Closing rate of interface voids by boundary diffusion

Result

Two copper pads touch along bonded strips of half-width l, separated by long parallel voids. Atoms leave the strips along the bond plane and settle on the void surfaces. The pads approach each other at

v = 3ΩδD_b(p − p0)/(kT l²).

Here p is the mean pressure on a strip and p0 is the pressure at its edges. If each void has half-width a, its cross-sectional area A shrinks at

dA/dt = −2(l + a) v.

Premises and conventions

1. Geometry. The bond plane is flat and the voids run along y. A strip occupies −l < x < l, and the pattern repeats with period 2(l + a). Nothing varies along y.

2. Pressure. q(x) is the normal pressure on the strip, positive in compression. Its mean over the strip is p.

3. Rigid pads. The pads approach without bending or tilting, so their relative speed v is the same at every x. Positive v means approach. Seen from the midplane, each pad moves at v/2.

4. Transport. The bonded strip is a grain boundary of thickness δ and self-diffusion coefficient D_b, both uniform. It is the sole path by which atoms leave the strip. Each atom occupies the volume Ω in the boundary and in the pads.

5. Fast surface diffusion. The chemical potential is uniform over a void surface and continuous at the void edge. The surface energy γ per area is isotropic.

6. Quasi-steady state. The pressure profile is the steady one for the current values of l, p and p0.

k is Boltzmann's constant and T the absolute temperature.

Step 1: chemical potential in the strip

Add n atoms as a uniform layer over a small boundary area S. The pads separate there by nΩ/S. The work done against the force qS is qS · nΩ/S = nΩq. The boundary area does not change, so its energy does not enter. With μ* for an atom added at a flat, pressure-free surface, and with this work as the stress dependence kept in the model,

μ(x) = μ* + Ω q(x).

Atoms therefore move from high pressure to low pressure.

Step 2: pressure at the void edge

Let the void surface be a circular arc of radius R and angle Θ, with the void on the inner side. A layer of thickness ε added to the solid reduces the radius to R − ε. The arc length falls by Θε, while the solid gains the cross-sectional area ΘRε to first order in ε. Each unit of added volume thus removes 1/R units of surface area.

One added atom lowers the surface energy by γΩ/R and does the work p_g Ω against gas at pressure p_g in the void. Hence

μ_void = μ* + Ω(p_g − γ/R).

Continuity of μ at x = ±l gives

q(±l) = p0, with p0 = p_g − γ/R.

In an evacuated void p0 is negative: the edge of the strip is under tension.

Step 3: flux along the boundary

Let J(x) be the number of atoms crossing position x per unit time and per unit length along y, positive towards +x. The boundary holds 1/Ω atoms per volume in a layer of thickness δ. The Nernst–Einstein relation gives each atom the mean drift velocity −(D_b/kT) dμ/dx. Multiplying by δ/Ω and inserting Step 1,

J = −(δD_b/(ΩkT)) dμ/dx = −(δD_b/kT) dq/dx.

The factor Ω from the chemical potential cancels the factor 1/Ω from the atomic density.

Step 4: conservation of atoms

When the pads approach by v dt, a layer of that thickness has to leave the strip. This frees v/Ω atoms per unit area and time. In the steady state they all flow away along the boundary:

dJ/dx = v/Ω.

By mirror symmetry J(0) = 0, so

J(x) = vx/Ω.

For v > 0 the flux points outwards on both sides of the centre.

Step 5: pressure profile

Equating the two expressions for J gives

dq/dx = −kT v x/(Ω δ D_b).

Integration from x to the edge l, where q = p0, gives

q(x) = p0 + kT v (l² − x²)/(2ΩδD_b).

For v > 0 the profile is a parabola with its maximum at the centre of the strip.

Step 6: mean pressure and approach speed

The mean of l² − x² over the strip is

(1/2l) ∫ from −l to l of (l² − x²) dx = l² − l²/3 = 2l²/3.

Therefore

p = p0 + kT v l²/(3ΩδD_b).

Solving for v,

v = 3ΩδD_b(p − p0)/(kT l²).

The pads approach if p > p0 and separate if p < p0. With the other quantities fixed, halving l makes v four times as large: one factor of two comes from the shorter path, the other from the smaller number of atoms to be removed.

Putting v back into the profile gives

q(x) = p0 + (3/2)(p − p0)(1 − x²/l²).

The excess pressure at the centre, q(0) − p0, is one and a half times the mean excess p − p0.

Step 7: check by the power budget

Diffusion dissipates the power J(−dμ/dx) per unit area of boundary. Integrated over the strip, per unit length along y, this is

∫ J(−dμ/dx) dx = (ΩkT/(δD_b)) ∫ (vx/Ω)² dx = 2kT v² l³/(3ΩδD_b).

The same integral can be taken by parts, with J(±l) = ±vl/Ω and dJ/dx = v/Ω:

∫ J(−dμ/dx) dx = −(2vl/Ω)(μ* + Ωp0) + (v/Ω)(2lμ* + 2lΩp) = 2lv(p − p0).

Equating the two forms and dividing by 2lv, for v ≠ 0, returns p − p0 = kT v l²/(3ΩδD_b), in agreement with Step 6.

Step 8: closing rate of the void

Two contributions reduce the void area A. The approach of the pads removes 2av per unit time. Each void also receives atoms from the two strip edges beside it. Each edge supplies vl/Ω atoms per unit time and length, so together they fill the area 2lv per unit time. The sum is

dA/dt = −2(l + a)v = −6ΩδD_b (l + a)(p − p0)/(kT l²).

Volume conservation gives the same result: over one period the space between two planes fixed in the pads shrinks by 2(l + a)v per unit time, while the volume of solid stays constant.

To obtain a time scale, let the void be a lens bounded by two equal arcs of radius R that meet at the strip edges, with a < R. Each half of the lens is a circular sector minus a triangle, so

A = 2[R² arcsin(a/R) − a√(R² − a²)].

The ratio τ = A/|dA/dt| is the time that closure would take if the initial rate persisted.

Numerical illustration: a model copper pad at 180 °C

The bond is annealed at 180 °C, or T = 453.15 K. The geometry and loading are given:

• strip half-width l = 100 nm
• void half-width a = 50 nm
• radius of the void surfaces R = 250 nm
• mean strip pressure p = 50 MPa
• gas pressure in the void p_g = 0 MPa

The material parameters are assumed, so the results belong to the model:

• atomic volume Ω = 0.012 nm³
• boundary thickness δ = 0.5 nm
• boundary diffusion coefficient D_b = 1 × 10⁻¹⁶ m²/s
• surface energy γ = 1.5 J/m²

The edge pressure is p0 = p_g − γ/R = −6 MPa, a tension. The driving difference is p − p0 = 56 MPa, and the pressure at the strip centre is q(0) = 78 MPa.

The approach speed follows from Step 6:

v = 3ΩδD_b(p − p0)/(kT l²) = 0.00161 nm/s.

The void area initially shrinks at 2(l + a)v = 0.483 nm²/s. The lens has the area A = 675 nm², which gives

τ = A/|dA/dt| = 1400 s.

The strip half-width l is varied in the plot of the closing rate |dA/dt| and its two contributions, while a = 50 nm, p = 50 MPa, p0 = −6 MPa, the temperature and the material parameters are held fixed. The two contributions are equal at l = a: for narrower strips the approach of the pads closes more of the void, for wider ones the atoms supplied from the strips do. The total rate accordingly steepens from a fall as 1/l for l ≫ a to one as 1/l² for l ≪ a, as the strips become narrower.

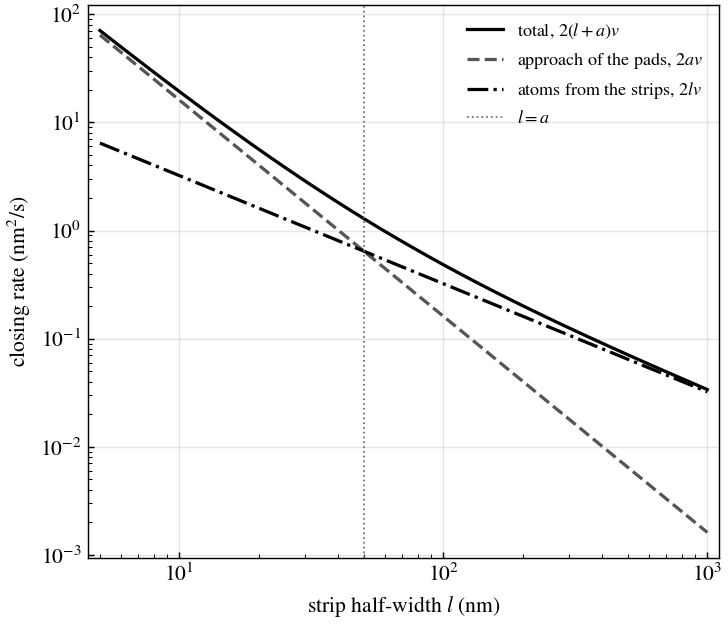

